NITROGEN UPTAKE OF A FLOATING ZONE WITH PAIRWISE DESORPTION

Statement

A well-mixed silicon melt of volume V has a free surface of area S in contact with argon containing N₂ at the constant partial pressure p. Nitrogen enters from the N₂ and leaves when two dissolved atoms pair at the surface and depart as a molecule. If the melt is free of nitrogen at t = 0 and the loss to the growing crystal is neglected, the nitrogen concentration is

C(t) = Ceq tanh(t/τ), τ = V/(S kd Ceq), Ceq = Ks √p.

Here Ks depends on temperature and not on p. A fourfold partial pressure therefore doubles the final concentration Ceq and halves the time constant τ.

Conventions

C counts nitrogen atoms per volume of melt. The desorption flux kd C² counts atoms, not molecules, per area and time, so kd has the unit cm⁴/s. If a constant km counts departing molecules instead, then km = kd/2, since each molecule carries two atoms. The uptake flux J also counts atoms per area and time.

V, S and the temperature T are constant. The melting feed rod replaces the volume that freezes and brings no nitrogen. No nitride forms. With the crystal loss set aside, conservation of nitrogen atoms reads

V dC/dt = S (J − kd C²), C(0) = 0. (1)

The two derivations obtain J and Ceq from different physics and solve the resulting equation by different mathematics.

First derivation: collision rate and separation of variables

Step 1, the uptake. The N₂ in the gas is ideal and has a Maxwell velocity distribution at temperature T. Its number density is n = p/(kB T), and its molecular mass is m. With u the velocity component towards the surface, the number of molecules striking unit area per unit time is

Φ = n ∫₀^∞ u √(m/(2π kB T)) exp(−m u²/(2 kB T)) du
  = n √(kB T/(2π m))
  = p/√(2π m kB T).

Let α be the probability that a striking molecule dissociates and delivers both atoms to the melt, with α independent of p and C. Then

J = 2αΦ = 2α p/√(2π m kB T).

Step 2, the stationary concentration. The right side of (1) vanishes when kd C² = J. The positive root is

Ceq = √(J/kd) = √p · √(2α/(kd √(2π m kB T))).

This is the square-root law, and it gives Ks in terms of α and kd.

Step 3, the equation in separated form. Replacing J by kd Ceq² in (1) gives

dC/dt = (S kd/V)(Ceq² − C²). (2)

The right side is a polynomial in C, so solutions are unique. The constant C = Ceq is itself a solution, and a solution that starts at zero cannot meet it at a finite time. Hence C stays below Ceq, its derivative stays positive, and division by Ceq² − C² is allowed.

Step 4, the integration. The partial fractions are

1/(Ceq² − C²) = (1/(2Ceq)) [1/(Ceq − C) + 1/(Ceq + C)].

Integration from concentration 0 at time 0 to concentration C at time t gives

(1/(2Ceq)) ln[(Ceq + C)/(Ceq − C)] = S kd t/V.

Multiplying by 2Ceq and using τ = V/(S kd Ceq) gives

(Ceq + C)/(Ceq − C) = exp(2t/τ).

Solving for C,

C = Ceq [exp(2t/τ) − 1]/[exp(2t/τ) + 1] = Ceq tanh(t/τ).

Second derivation: equilibrium and a linear system

Step 1, the equilibrium concentration. Consider the reaction N₂(gas) ⇌ N(melt) + N(melt) at equilibrium, with gas and melt at the same temperature T. For an ideal gas and a dilute solution the chemical potentials per particle are

μ(N₂) = μ°(N₂) + kB T ln(p/p°),
μ(N) = μ°(N) + kB T ln(C/C°),

where p° and C° are reference values. The total gas pressure is fixed, so μ°(N) is constant when p changes. Equilibrium requires μ(N₂) = 2μ(N), and therefore

(Ceq/C°)² = (p/p°) exp[(μ°(N₂) − 2μ°(N))/(kB T)].

Taking the positive root gives Ceq = Ks √p with

Ks = (C°/√p°) exp[(μ°(N₂) − 2μ°(N))/(2 kB T)].

The square root comes from the two dissolved atoms formed by each molecule.

Step 2, the uptake. At fixed p and T, let the uptake flux J be independent of C. By detailed balance, at C = Ceq the uptake equals the reverse process, which is pairwise desorption. Hence J = kd Ceq². Because J does not depend on C, this value also holds away from equilibrium. No collision rate or sticking probability has been used. With c = C/Ceq and ω = S kd Ceq/V = 1/τ, the atom balance (1) becomes

dc/dt = ω(1 − c²), c(0) = 0. (3)

Step 3, the linear system. On the time interval where the solution c exists, define two functions:

Y(t) = exp(ω ∫₀^t c(t′) dt′), X(t) = c(t) Y(t).

Y is positive, and c = X/Y. Differentiating Y gives

dY/dt = ω c Y = ω X.

Differentiating X and inserting (3) gives

dX/dt = ω(1 − c²)Y + c · ω c Y = ω Y.

The quadratic terms cancel. The nonlinear equation for c has become two linear equations, with X(0) = 0 and Y(0) = 1.

Step 4, the solution. The sum and the difference of X and Y obey separate equations:

d(Y + X)/dt = ω(Y + X), so Y + X = exp(ωt),
d(Y − X)/dt = −ω(Y − X), so Y − X = exp(−ωt).

Hence X = sinh(ωt), Y = cosh(ωt), and

C = Ceq X/Y = Ceq tanh(ωt) = Ceq tanh(S kd Ceq t/V).

This solution is bounded, so it continues to all t ≥ 0.

What each route assumes

Both routes assume:
• a uniform concentration in the melt, and constant V, S, T and p;
• a melt and a feed rod free of nitrogen at the start;
• a desorption flux kd C² with kd independent of C and p;
• no nitride formation and no loss to the crystal.

The first route also assumes:
• an ideal N₂ component with Maxwell velocities at temperature T next to the surface;
• a dissociation probability α independent of p and C.

It does not use chemical potentials or detailed balance. Its Ceq is the concentration at which two opposing fluxes cancel.

The second route also assumes:
• an ideal gas and a dilute solution with a common equilibrium temperature;
• detailed balance between uptake and pairwise desorption;
• an uptake flux independent of C at fixed p and T.

It does not use a collision law. The proportionality of J to p follows from J = kd Ks² p.

When both sets of premises hold, the two expressions for Ks must agree:

Ks² = 2α/(kd √(2π m kB T)).

The equilibrium constant and the two kinetic parameters are then not independent. Any two of Ks, α and kd fix the third at a given temperature.

Early and late uptake

Since kd C² is never negative, (1) gives C(t) ≤ S J t/V. The initial slope equals S J/V, because C(0) = 0. Early uptake is thus proportional to p. At late times tanh(t/τ) tends to 1, and the concentration is proportional to √p. A fraction f of the final value is reached at t = τ artanh f.

When the crystal loss may be neglected

Let the crystal of cross-section A grow at speed v and take up nitrogen at concentration kC, where k is the effective segregation coefficient. The loss adds −kAvC to the right side of (1). With θ = t/τ and β = (kAv/V)(τ/2), the scaled balance becomes

dc/dθ = 1 − c² − 2βc, c(0) = 0. (4)

The function tanh θ has the derivative 1 − tanh²θ, which is at least as large as the right side of (4) evaluated at c = tanh θ. It is therefore an upper bound for c.

For 0 < β < 1, insert w = (1 − β) tanh θ as a trial lower bound. The right side of (4) minus dw/dθ is

1 − w² − 2βw − dw/dθ = β[(1 − β)(1 − tanh θ)² + β] > 0.

The comparison theorem for first-order equations then gives

(1 − β) tanh θ ≤ c ≤ tanh θ.

At every time the relative error caused by neglecting the crystal loss is thus at most β, measured against the lossless result.

A model zone of 100 mm diameter

The gas is argon with 0.1 percent N₂ by mole at a total pressure of 100 kPa, so p = 100 Pa. The zone is modelled as a cylinder of diameter D = 100 mm and assumed height H = 20 mm, with gas contact on its side wall. Then

S/V = πDH/(πD²H/4) = 4/D.

The other assumed parameters are T = 1700 K, α = 10⁻⁵ and kd = 2 × 10⁻²¹ cm⁴/s. With m = 28 amu, the formulas give:

Uptake flux: J = 2.42 × 10¹⁵ cm⁻² s⁻¹
Final concentration: Ceq = 1.10 × 10¹⁸ cm⁻³
Time constant: τ = 1140 s
Time to reach 90 percent of Ceq: 1670 s

The concentration in the melt follows as:

t = 300 s: C = 2.83 × 10¹⁷ cm⁻³
t = 1200 s: C = 8.61 × 10¹⁷ cm⁻³
t = 3600 s: C = 1.10 × 10¹⁸ cm⁻³

At the last of these times the initial slope, continued as a straight line, would give 3.48 × 10¹⁸ cm⁻³. This exceeds Ceq, so desorption cannot be omitted there.

Each fourfold increase in the N₂ partial pressure doubles the plateau of C(t) and halves the time needed to approach it. The curves show the model zone without crystal loss at N₂ fractions of 0.025, 0.1 and 0.4 percent by mole, with the total pressure, T, D, α and kd held at the values above.

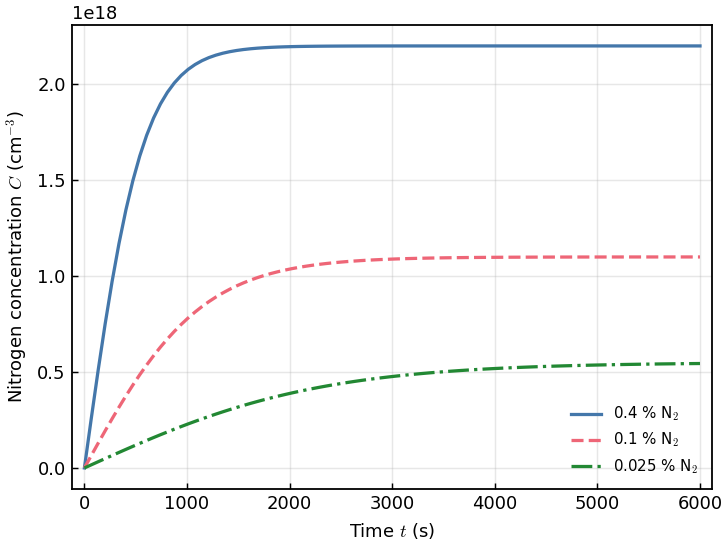

For an assumed growth speed v = 0.05 mm/s and an assumed segregation coefficient k = 0.001, the cylinder has A/V = 1/H and

β = (kv/H)(τ/2) = 0.00142.

The relative error from neglecting the crystal loss is therefore at most 0.142 percent in this model.

Let z be the crystal length grown since nitrogen was admitted. Since z = vt, the nitrogen concentration in the crystal is

Cs(z) = k Ceq tanh(z/(vτ)).

The length scale vτ is 56.9 mm, and the final value k Ceq is 1.10 × 10¹⁵ cm⁻³. Both values belong to the model zone with its assumed parameters.